# Peak etch temperature for a volatile oxide: limits and scaling

## Model

Oxygen covers a fraction $\theta$ of the equivalent sites on a metal surface. Atoms arrive at a rate $J_O$ per site and stick to empty sites with probability $s$. The adsorption rate $a=sJ_O$ is taken as independent of the temperature $T$. Adsorbed oxygen forms volatile oxide or desorbs, both by first-order steps with constant prefactors:

$$k_r=\nu_r e^{-E_r/k_BT},\qquad k_d=\nu_d e^{-E_d/k_BT},\qquad 0<E_r<E_d .$$

The steady state $a(1-\theta)=(k_r+k_d)\theta$ gives the oxygen consumption by etching, per site:

$$R=k_r\theta=\frac{a\,k_r}{a+k_d+k_r}.$$

With $m$ oxygen atoms per removed metal atom, one site per surface metal atom and an atomic layer thickness $d$, the etch velocity is $v=Rd/m$.

## Dimensional analysis

Three rates and three energies leave four dimensionless groups: $\epsilon=E_r/E_d$, $\Lambda=\nu_d/a$, $\nu_r/a$ and $k_BT/E_d$. Define

$$x=\frac{k_d}{a},\qquad y=\frac{k_r}{a}=c\,x^\epsilon,\qquad c=\frac{\nu_r}{a}\Lambda^{-\epsilon}.$$

The variable $x$ rises with temperature from 0 to $\Lambda$. The yield $R/a$ then depends on three groups:

$$\frac aR=1+\frac{f(x)}{c},\qquad f=x^{-\epsilon}+x^{1-\epsilon}.$$

## The peak

The derivative $f'=x^{-\epsilon-1}[(1-\epsilon)x-\epsilon]$ changes sign once, from negative to positive. Marking peak values with a star, the rate is largest at

$$x_*=\frac{k_d(T_*)}{sJ_O}=\frac{E_r}{E_d-E_r},\qquad k_BT_*=\frac{E_d}{L},\qquad L=\ln\frac{\Lambda(1-\epsilon)}{\epsilon},$$

provided $L>0$. For $L\le0$ the rate rises at every temperature. The peak height is

$$R_*=\frac{a\,g}{1+g},\qquad g=c\,\epsilon^\epsilon(1-\epsilon)^{1-\epsilon}.$$

At the peak $k_r/k_d=g/\epsilon$, so oxygen mainly desorbs there if $g\ll\epsilon$. The position $T_*$ does not require this condition, because it is independent of $\nu_r$.

## Temperature limits

- **Cold** ($x+y\ll1$ and $x\ll x_*$): the surface is nearly full, and $R\simeq k_r(1-x-y)$ rises with activation energy $E_r$.
- **Hot** ($x\gg1+y$ and $x\gg x_*$): the surface is nearly empty, and $R\simeq a(k_r/k_d)[1-(1+y)/x]$ falls, with apparent activation energy $E_r-E_d<0$.

Provided $\Lambda>1$, the leading terms cross at $x=1$, that is at $k_BT_\times=E_d/\ln\Lambda$.

Near the peak, put $u=\ln(x/x_*)$. Then $f/f_*=(1-\epsilon)e^{-\epsilon u}+\epsilon e^{(1-\epsilon)u}$, and

$$\frac{R_*}{R}=1+\frac{\epsilon(1-\epsilon)}{1+g}\left[\frac{u^2}{2}+(1-2\epsilon)\frac{u^3}{6}+\dots\right].$$

Since $u\simeq E_d(T-T_*)/k_BT_*^2$, the leading form is $\ln(R/R_*)\simeq-(T-T_*)^2/2\sigma^2$, with width

$$\sigma=k_BT_*^2\sqrt{\frac{1+g}{E_r(E_d-E_r)}}.$$

## Flux limits

At fixed temperature write $k=k_r+k_d$. For $a\ll k$, $R\simeq a(k_r/k)(1-a/k)$. For $a\gg k$, $R\simeq k_r(1-k/a)$. The crossover is $a=k$.

Multiplying the flux by $\lambda$ lowers $L$ by $\ln\lambda$, so

$$T_*(\lambda a)=\frac{T_*(a)}{1-(\ln\lambda)/L}\simeq T_*(a)\left(1+\frac{\ln\lambda}{L}\right),$$

where the last form needs $|\ln\lambda|\ll L$. A larger flux moves the peak to higher temperature, and $T_*$ diverges as $a$ approaches $\nu_d(1-\epsilon)/\epsilon$.

The peak height follows from $g\propto\nu_r a^{\epsilon-1}$:

- **Small flux or large $\nu_r$** ($g\gg1$): $R_*\simeq a(1-1/g)$, so the supply limits the rate.
- **Large flux or small $\nu_r$** ($g\ll1$): $R_*\simeq ag(1-g)$, whose leading term grows as $a^\epsilon$.

The crossover $g=1$ lies at $a_c=a\,g^{1/(1-\epsilon)}$, a combination independent of $a$.

## Energy-ratio limits

- **$\epsilon\ll1$:** $L\simeq\ln(\Lambda/\epsilon)-\epsilon$, so at fixed $E_d$ and $\Lambda$, $T_*$ falls logarithmically towards zero as $\epsilon\to0$.
- **$\delta=1-\epsilon\ll1$:** $L\simeq\ln(\Lambda\delta)+\delta$. The peak escapes to infinite temperature at $\delta=1/(1+\Lambda)$.

For $\Lambda>1$ the crossover is $\epsilon=1/2$, where $T_*=T_\times$, and for smaller $\epsilon$ the peak lies below $T_\times$. With the other parameters fixed,

$$\frac{\partial T_*}{\partial E_r}=\frac{k_BT_*^2}{E_r(E_d-E_r)},\qquad \frac{\partial\ln R_*}{\partial E_r}=-\frac{1}{(1+g)k_BT_*}.$$

Lowering $E_r$ therefore makes the peak cooler and higher.

## Numbers for a model of ruthenium in O₂ with chlorine

All parameters are assumed, so the results belong to the model:

- Supply: $s$ = 0.5 and $J_O$ = 2000 s⁻¹.
- Desorption: $\nu_d$ = 10¹³ s⁻¹ and $E_d$ = 1.2 eV.
- Reaction: $\nu_r$ = 10⁶ s⁻¹ and $E_r$ = 0.5 eV.
- Removal: $m$ = 4 (RuO₄) and $d$ = 0.2 nm.
- Chlorine lowers $E_r$ by 0.05 eV and changes nothing else.

| Quantity | O₂ | O₂ with chlorine | O₂, flux × 10 |
|---|---|---|---|
| $x_*$ | 0.714 | 0.600 | 0.714 |
| $T_*$ (K) | 596.1 | 591.6 | 661.2 |
| $T_\times$ (K) | 604.8 | 604.8 | 672.0 |
| $\sigma$ (K) | 52.6 | 54.3 | 64.0 |
| $g$ | 0.0345 | 0.0918 | 0.00902 |
| $k_r/k_d$ at peak | 0.0829 | 0.245 | 0.0216 |
| $v_*$ (nm/s) | 1.67 | 4.20 | 4.47 |

Desorption exceeds reaction at all three peaks. Without chlorine, $a$ = 1000 s⁻¹ lies far above $a_c$ = 3.12 s⁻¹. The flux increase accordingly raises the peak rate by a factor of 2.68, close to $\lambda^\epsilon$ = 2.61.

Chlorine multiplies the peak rate by 2.52 and lowers $T_*$ by 4.42 K. The first-order changes in $\ln R_*$ and $T_*$ give a factor of 2.56 and 4.37 K. Since $T_*$ is fixed by the product $ax_*$, raising the oxygen flux by a factor of 1.19 restores the original peak temperature.

A single peak separates the cold rise from the hot fall in each curve of $v=Rd/m$ against $T$, plotted for the three cases of the table. Multiplying the flux by 10 leaves the cold side almost unchanged, since $R\simeq k_r$ there, but lifts the hot side and moves the peak from 596.1 K to 661.2 K. Chlorine raises both sides and reaches nearly the same peak height at 591.6 K.

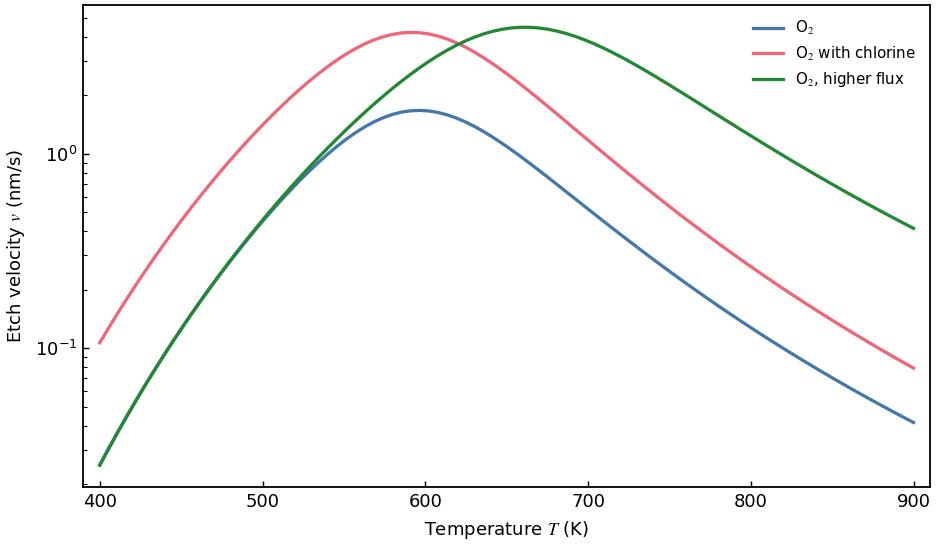

